\section*{Gate-induced drain leakage of a thick-oxide input-output transistor}

\subsection*{Problem}

An n-channel silicon input-output transistor is held off with gate, source and body grounded and its drain at the supply voltage $V_{DD}=3.3\ \mathrm{V}$. The gate overlaps the n-type drain, so the drain-to-gate voltage $V_{DG}=V_D-V_G$ depletes the drain surface under the oxide. Where the bands bend by at least the band gap, valence electrons at the surface can tunnel into the conduction band deeper in the drain. The electrons leave through the drain contact and the holes through the body. This current $I$ is the gate-induced drain leakage.

The data are listed below. The two silicon properties are compiled values for $300\ \mathrm{K}$. Three parameters are assumed, so the results that rest on them describe a model transistor.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Origin \\
\hline
Silicon band gap $E_g$ & $1.12\ \mathrm{eV}$ & Wing 2021 \\
Silicon permittivity $\varepsilon_{si}/\varepsilon_0$ & $11.7$ & Ioffe Institute \\
Oxide permittivity $\varepsilon_{ox}/\varepsilon_0$ & $3.9$ & assumed \\
Flat-band voltage $V_{FB}$, gate to drain & $+0.1\ \mathrm{V}$ & assumed \\
Tunnelling mass $m/m_e$ & $0.2$ & assumed \\
Oxide thickness $t_{ox}$ & $7\ \mathrm{nm}$ & given \\
Supply range & $3.0$ to $3.6\ \mathrm{V}$ & given \\
Leakage $I_1$ at $V_{DG}=V_{DD}$ & $1\ \mathrm{pA}$ & made-up reading \\
Leakage limit $I_{\max}$ & $10\ \mathrm{pA}$ & given \\
\hline
\end{tabular}
\end{center}

Here $q$ is the positive elementary charge and $m_e$ the free-electron mass. Energies are written $E$ and field magnitudes $\mathcal{E}$. The following premises define the model and its range of validity.

\begin{enumerate}
\item The gate is an equipotential, and there is no charge in the oxide or at its interface with the silicon.
\item The donor density $N$ of the drain is uniform in depth. It rises along the overlap from the junction towards the contact, slowly enough that each vertical slice is a one-dimensional capacitor, and its range includes the density $N_*$ found in part (a).
\item The depletion approximation holds. Holes are removed to the body as they are created, so no inversion layer forms. Valence states are full and conduction states are empty.
\item A tunnelling electron keeps its energy and moves normal to the surface with the single mass $m$. The barrier height at each point is the distance from its energy up to the conduction-band edge. The transmission is the Wentzel--Kramers--Brillouin (WKB) exponential, taken for an exponent much greater than 1.
\item The whole overlap is represented by the slice whose bands bend by $E_g/q$, with a number of participating electrons that is independent of bias and oxide thickness. In parts (b) to (d) the field along the tunnelling path is uniform and equal to the surface field of that slice.
\end{enumerate}

The tasks are as follows.

\begin{enumerate}
\item[(a)] Derive the surface field where the bending equals $E_g/q$. Evaluate it at the nominal supply, together with the oxide field and the donor density at that place.
\item[(b)] Derive the tunnelling probability and evaluate its characteristic field $B$.
\item[(c)] Obtain the current law, calibrate it to the reading $I_1$, and find the leakage at both ends of the supply range.
\item[(d)] Find the largest $V_{DG}$ that meets the leakage limit, and the smallest oxide thickness that meets it at the highest supply.
\item[(e)] Replace the uniform field by the depletion-layer field of the same slice, and find the effect on the exponent and on the required thickness.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Surface field}

Let $x$ be the depth below the silicon surface, and set the electrostatic potential $\phi$ to zero in the neutral drain. In a depletion layer of width $w$, Poisson's equation is $\phi''=-qN/\varepsilon_{si}$. With $\phi=\phi'=0$ at $x=w$ its solution is
\begin{equation}
\phi(x)=-\psi\left(1-\frac{x}{w}\right)^2,\qquad
\psi=\frac{qNw^2}{2\varepsilon_{si}},
\label{eq:potential}
\end{equation}
where the band bending $\psi$ is counted positive. The field points towards the gate. Its magnitude $\mathcal{E}_0$ at the surface satisfies
\begin{equation}
\mathcal{E}_0=\frac{qNw}{\varepsilon_{si}},\qquad
\psi=\frac{\mathcal{E}_0w}{2}=\frac{\varepsilon_{si}\mathcal{E}_0^2}{2qN}.
\label{eq:depletion}
\end{equation}
The normal displacement is continuous across the uncharged interface, so $\varepsilon_{ox}\mathcal{E}_{ox}=\varepsilon_{si}\mathcal{E}_0$. The voltage across the oxide is therefore
\begin{equation}
V_{ox}=\mathcal{E}_{ox}t_{ox}=\lambda\mathcal{E}_0,\qquad
\lambda=\frac{\varepsilon_{si}}{\varepsilon_{ox}}\,t_{ox}.
\label{eq:oxide}
\end{equation}

The flat-band voltage is the value of $V_G-V_D$ at which the bands are flat. With work functions $\Phi_G$ for the gate and $\Phi_D$ for the drain it is $V_{FB}=(\Phi_G-\Phi_D)/q$, and we give it the same value in every slice. The local vacuum level lies at $\Phi_G-qV_G$ in the gate and at $\Phi_D-qV_D$ in the neutral drain. The difference, $q(V_{DG}+V_{FB})$, is shared between the depletion layer and the oxide:
\begin{equation}
V_{DG}+V_{FB}=\psi+\lambda\mathcal{E}_0
=\psi+\lambda\sqrt{\frac{2qN\psi}{\varepsilon_{si}}}.
\label{eq:balance}
\end{equation}

Electron energies shift by $-q\phi$, so both band edges are raised by $q\psi$ at the surface. The valence edge at the surface reaches the conduction edge of the neutral drain when $q\psi=E_g$. Tunnelling at constant energy thus requires $\psi\ge E_g/q$.

At fixed bias, Eq.~\eqref{eq:balance} shows that a slice with larger $N$ has a smaller bending and hence a larger surface field. Among the slices that can tunnel, the one with $\psi=E_g/q$ therefore has the largest surface field. Calling this field $\mathcal{E}_s$, we obtain
\begin{equation}
\boxed{\;\mathcal{E}_s=\frac{\varepsilon_{ox}}{\varepsilon_{si}\,t_{ox}}
\left(V_{DG}+V_{FB}-\frac{E_g}{q}\right).\;}
\label{eq:field}
\end{equation}
The bracket must be positive, which requires $V_{DG}>E_g/q-V_{FB}=1.02\ \mathrm{V}$. From here on $V_{ox}$ denotes this bracket, the oxide voltage of the selected slice.

At the nominal supply,
\begin{equation}
V_{ox}=3.3\ \mathrm{V}+0.1\ \mathrm{V}-1.12\ \mathrm{V}=2.28\ \mathrm{V},
\end{equation}
\begin{equation}
\lambda=\frac{11.7}{3.9}\times 7\ \mathrm{nm}=21\ \mathrm{nm},\qquad
\mathcal{E}_s=\frac{2.28\ \mathrm{V}}{21\ \mathrm{nm}}=1.086\ \mathrm{MV/cm}.
\end{equation}
The oxide field is $V_{ox}/t_{ox}=3.26\ \mathrm{MV/cm}$. Setting $q\psi=E_g$ in Eq.~\eqref{eq:depletion} gives the donor density and depletion width of the slice:
\begin{equation}
N_*=\frac{\varepsilon_{si}\mathcal{E}_s^2}{2E_g}=3.40 \times 10^{18}\ \mathrm{cm^{-3}},\qquad
w_*=\frac{2E_g}{q\mathcal{E}_s}=20.6\ \mathrm{nm}.
\label{eq:slice}
\end{equation}
The doping is absent from Eq.~\eqref{eq:field} because the bias selects the slice. As $V_{DG}$ rises, $N_*$ rises and the selected slice moves towards the drain contact.

\subsubsection*{(b) Tunnelling probability}

Take an electron at the valence-band edge at $x=0$. The conduction edge lies $E_g$ above it there, and in a uniform field that edge falls by $q\mathcal{E}_s$ per unit depth. The barrier is the triangle
\begin{equation}
U(x)=E_g-q\mathcal{E}_s x,\qquad 0\le x\le L=\frac{E_g}{q\mathcal{E}_s}.
\label{eq:triangle}
\end{equation}
Inside it the wave function decays at the local rate $\kappa=\sqrt{2mU}/\hbar$. The probability is the square of the amplitude, so the WKB transmission is
\begin{equation}
T=e^{-\Gamma},\qquad \Gamma=\frac{2}{\hbar}\int_0^L\sqrt{2mU(x)}\,dx.
\label{eq:wkb}
\end{equation}
Changing the variable to $U$, with $dx=-dU/(q\mathcal{E}_s)$, gives
\begin{equation}
\Gamma=\frac{2\sqrt{2m}}{q\hbar\mathcal{E}_s}\int_0^{E_g}\sqrt{U}\,dU
=\frac{2\sqrt{2m}}{q\hbar\mathcal{E}_s}\cdot\frac{2}{3}E_g^{3/2}.
\end{equation}
The transmission is therefore
\begin{equation}
\boxed{\;T=\exp\left(-\frac{B}{\mathcal{E}_s}\right),\qquad
B=\frac{4\sqrt{2m}\,E_g^{3/2}}{3q\hbar}.\;}
\label{eq:transmission}
\end{equation}
In SI units,
\begin{equation}
B=\frac{4\sqrt{2\,(1.822 \times 10^{-31}\ \mathrm{kg})}\;(1.794 \times 10^{-19}\ \mathrm{J})^{3/2}}
{3\,(1.602 \times 10^{-19}\ \mathrm{C})\,(1.055 \times 10^{-34}\ \mathrm{J\,s})}
=3.62 \times 10^{9}\ \mathrm{V/m}.
\end{equation}
The units combine as $\sqrt{\mathrm{kg\,J}}/(\mathrm{C\,s})=\mathrm{N/C}=\mathrm{V/m}$, and the value equals $36.2\ \mathrm{MV/cm}$.

At the nominal supply the tunnelling length is $L=10.3\ \mathrm{nm}$ and the exponent is $\Gamma=33.4$, which meets the condition $\Gamma\gg1$ of premise 4. The transmission is $T=3.3 \times 10^{-15}$.

\subsubsection*{(c) Current law and supply dependence}

The current is the charge $q$ times the number $n$ of participating electrons, their rate of attempts on the barrier, and $T$. In a uniform field the wave number $k$ of a band electron changes at the rate $q\mathcal{E}_s/\hbar$. For a lattice period $a$ along the field, the electron crosses the Brillouin zone of length $2\pi/a$, and meets the band edge, at the rate $q\mathcal{E}_sa/(2\pi\hbar)$. Hence
\begin{equation}
I=qn\,\frac{q\mathcal{E}_sa}{2\pi\hbar}\,T
=A\,\mathcal{E}_s\exp\left(-\frac{B}{\mathcal{E}_s}\right).
\label{eq:current}
\end{equation}
The coefficient $A$ is constant by premise 5, so one reading fixes it and neither $n$ nor $a$ is needed separately. With $\mathcal{E}_1$ the field at the nominal supply,
\begin{equation}
A=\frac{I_1}{\mathcal{E}_1}\exp\left(\frac{B}{\mathcal{E}_1}\right)
=2.81 \times 10^{-6}\ \mathrm{A\,m/V},
\end{equation}
and the current at any other field is
\begin{equation}
I=I_1\,\frac{\mathcal{E}_s}{\mathcal{E}_1}
\exp\left[B\left(\frac{1}{\mathcal{E}_1}-\frac{1}{\mathcal{E}_s}\right)\right].
\label{eq:ratio}
\end{equation}

To express the law in terminal voltages, insert $\mathcal{E}_s=V_{ox}/\lambda$:
\begin{equation}
I=\frac{A}{\lambda}\,V_{ox}\exp\left(-\frac{V_B}{V_{ox}}\right),\qquad
V_B=B\lambda=76.0\ \mathrm{V}.
\label{eq:terminal}
\end{equation}
Thus $\ln(I/V_{ox})$, with the ratio taken in any fixed unit, is linear in $1/V_{ox}$ with slope $-V_B$. Since $dV_{ox}=dV_{DG}$, differentiation gives the logarithmic slope and the local swing $S$, the voltage per decade of current:
\begin{equation}
\frac{d\ln I}{dV_{DG}}=\frac{1+\Gamma}{V_{ox}},\qquad
S=\frac{V_{ox}\ln 10}{1+\Gamma},\qquad \Gamma=\frac{V_B}{V_{ox}}.
\label{eq:swing}
\end{equation}
Equations \eqref{eq:field}, \eqref{eq:ratio} and \eqref{eq:swing} give the following values over the supply range.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_{DG}$ (V) & $\mathcal{E}_s$ (MV/cm) & $\Gamma$ & $I$ (pA) & $S$ (mV/decade) \\
\hline
$3.0$ & $0.943$ & $38.4$ & $0.00555$ & $116$ \\
$3.3$ & $1.086$ & $33.4$ & $1$ & $153$ \\
$3.6$ & $1.229$ & $29.5$ & $54.7$ & $195$ \\
\hline
\end{tabular}
\end{center}

From the nominal to the highest supply the field rises by a factor of $1.13$ and the transmission by a factor of $48.3$. Their product raises the leakage by a factor of $54.7$, which takes it above the limit. The swing grows with bias because the exponent varies as $1/V_{ox}$.

The terminal voltages enter through their difference $V_{DG}$. Driving the gate $0.30\ \mathrm{V}$ below ground at the nominal supply therefore gives the same leakage as the last row of the table.

\subsubsection*{(d) Meeting the leakage limit}

The current in Eq.~\eqref{eq:current} increases monotonically with field, so the limit $I_{\max}$ corresponds to a single field $\mathcal{E}_{\max}$. With $u=B/\mathcal{E}_{\max}$, the condition $I=I_{\max}$ becomes
\begin{equation}
u\,e^{u}=\frac{AB}{I_{\max}},\qquad
u=W_0\!\left(\frac{AB}{I_{\max}}\right)=31.1,
\label{eq:lambert}
\end{equation}
where $W_0$ is the principal branch of the Lambert function, the inverse of $ue^u$ for positive $u$. The field limit is $\mathcal{E}_{\max}=B/u=1.164\ \mathrm{MV/cm}$. Solving Eq.~\eqref{eq:field} for the voltage gives
\begin{equation}
V_{DG,\max}=\frac{E_g}{q}-V_{FB}+\lambda\mathcal{E}_{\max}
=1.02\ \mathrm{V}+2.44\ \mathrm{V}
=3.46\ \mathrm{V}.
\end{equation}
The highest supply exceeds this value by $136\ \mathrm{mV}$. Because $V_{DG}$ and $V_{FB}$ appear as a sum, lowering the gate work function by $136\ \mathrm{meV}$ would meet the limit with the oxide unchanged.

With the gate unchanged, solve Eq.~\eqref{eq:field} for the thickness at $V_{DG}=3.6\ \mathrm{V}$:
\begin{equation}
t_{ox,\min}=\frac{\varepsilon_{ox}}{\varepsilon_{si}}\,\frac{V_{ox}}{\mathcal{E}_{\max}}
=\frac{3.9}{11.7}\times\frac{2.58\ \mathrm{V}}{0.1164\ \mathrm{V/nm}}
=7.39\ \mathrm{nm}.
\label{eq:thickness}
\end{equation}
An increase in thickness of $5.6$ percent thus lowers the leakage by a factor of $5.47$. The local sensitivity follows from Eq.~\eqref{eq:terminal}, in which $\lambda$ and $V_B$ are both proportional to $t_{ox}$:
\begin{equation}
\left.\frac{\partial\ln I}{\partial\ln t_{ox}}\right|_{V_{DG}}=-(1+\Gamma).
\end{equation}
For the original oxide at the highest supply this derivative is $-30.5$.

\subsubsection*{(e) Barrier of the depletion layer}

In the selected slice the field of Eq.~\eqref{eq:potential} falls linearly from $\mathcal{E}_s$ at the surface to zero at $w_*$. An electron that starts from the valence edge at the surface reaches the conduction edge at $x=w_*$, and Eqs.~\eqref{eq:slice} and \eqref{eq:triangle} give $w_*=2L$. The barrier is now
\begin{equation}
U(x)=E_g\left(1-\frac{x}{w_*}\right)^2,\qquad 0\le x\le w_*.
\end{equation}
The WKB integral over this path is
\begin{equation}
\Gamma'=\frac{2\sqrt{2mE_g}}{\hbar}\int_0^{w_*}\left(1-\frac{x}{w_*}\right)dx
=\frac{\sqrt{2mE_g}\,w_*}{\hbar}
=\frac{3}{2}\,\frac{B}{\mathcal{E}_s}.
\label{eq:parabola}
\end{equation}
The exponent keeps its $1/\mathcal{E}_s$ dependence, with $B$ replaced by $B'=3B/2=54.3\ \mathrm{MV/cm}$. Since $B\propto\sqrt{m}$, this is the exponent of a triangular barrier with mass $9m/4$. A tunnelling mass deduced from the slope $V_B$ therefore depends on the barrier shape adopted.

For the comparison we retain the prefactor proportional to $\mathcal{E}_s$ and calibrate it to the same reading $I_1$. Equation~\eqref{eq:ratio} with $B'$ then gives $380\ \mathrm{pA}$ at the highest supply. Equations \eqref{eq:lambert} and \eqref{eq:thickness} give $\mathcal{E}_{\max}=1.137\ \mathrm{MV/cm}$ and $t_{ox,\min}=7.56\ \mathrm{nm}$.

With either barrier, the model transistor with its $7\ \mathrm{nm}$ oxide exceeds the $10\ \mathrm{pA}$ limit at $3.6\ \mathrm{V}$. The two predicted currents differ by a factor of $7.0$, while the thicknesses that restore the limit, $7.39\ \mathrm{nm}$ and $7.56\ \mathrm{nm}$, differ by $2.3$ percent.

The uniform field and the depletion-layer field are compared in the figure through the leakage each predicts against oxide thickness, at $V_{DG}=3.6\ \mathrm{V}$ and with both laws calibrated to the same reading $I_1$. The curves cross at $t_{ox}=7.92\ \mathrm{nm}$, where the surface field returns to $\mathcal{E}_1$ and the current to $I_1$, and they separate as the oxide gets thinner. Both fall so steeply that, despite the wide gap between them at $7\ \mathrm{nm}$, they reach the limit only $0.17\ \mathrm{nm}$ apart.

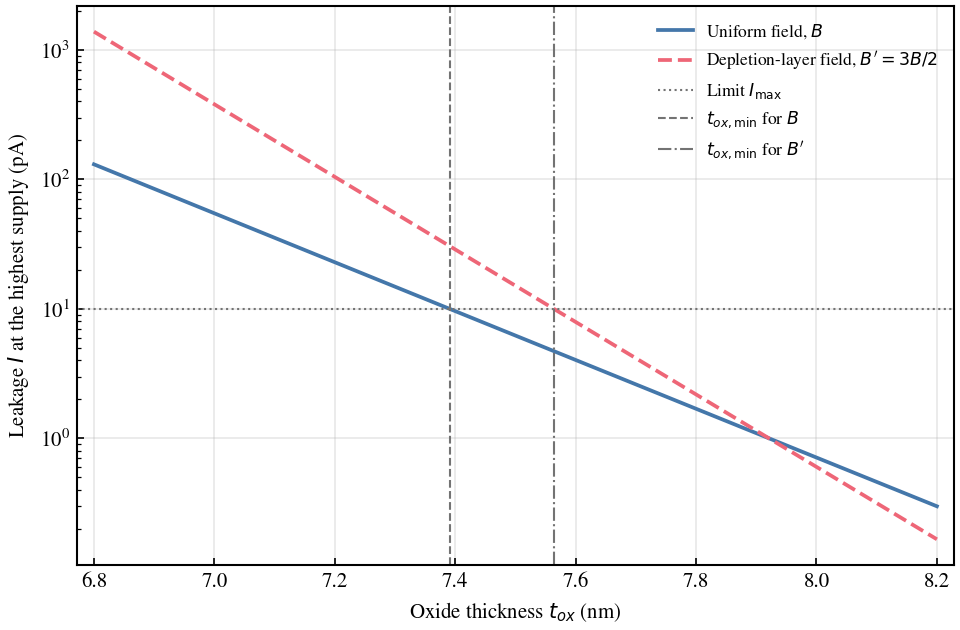

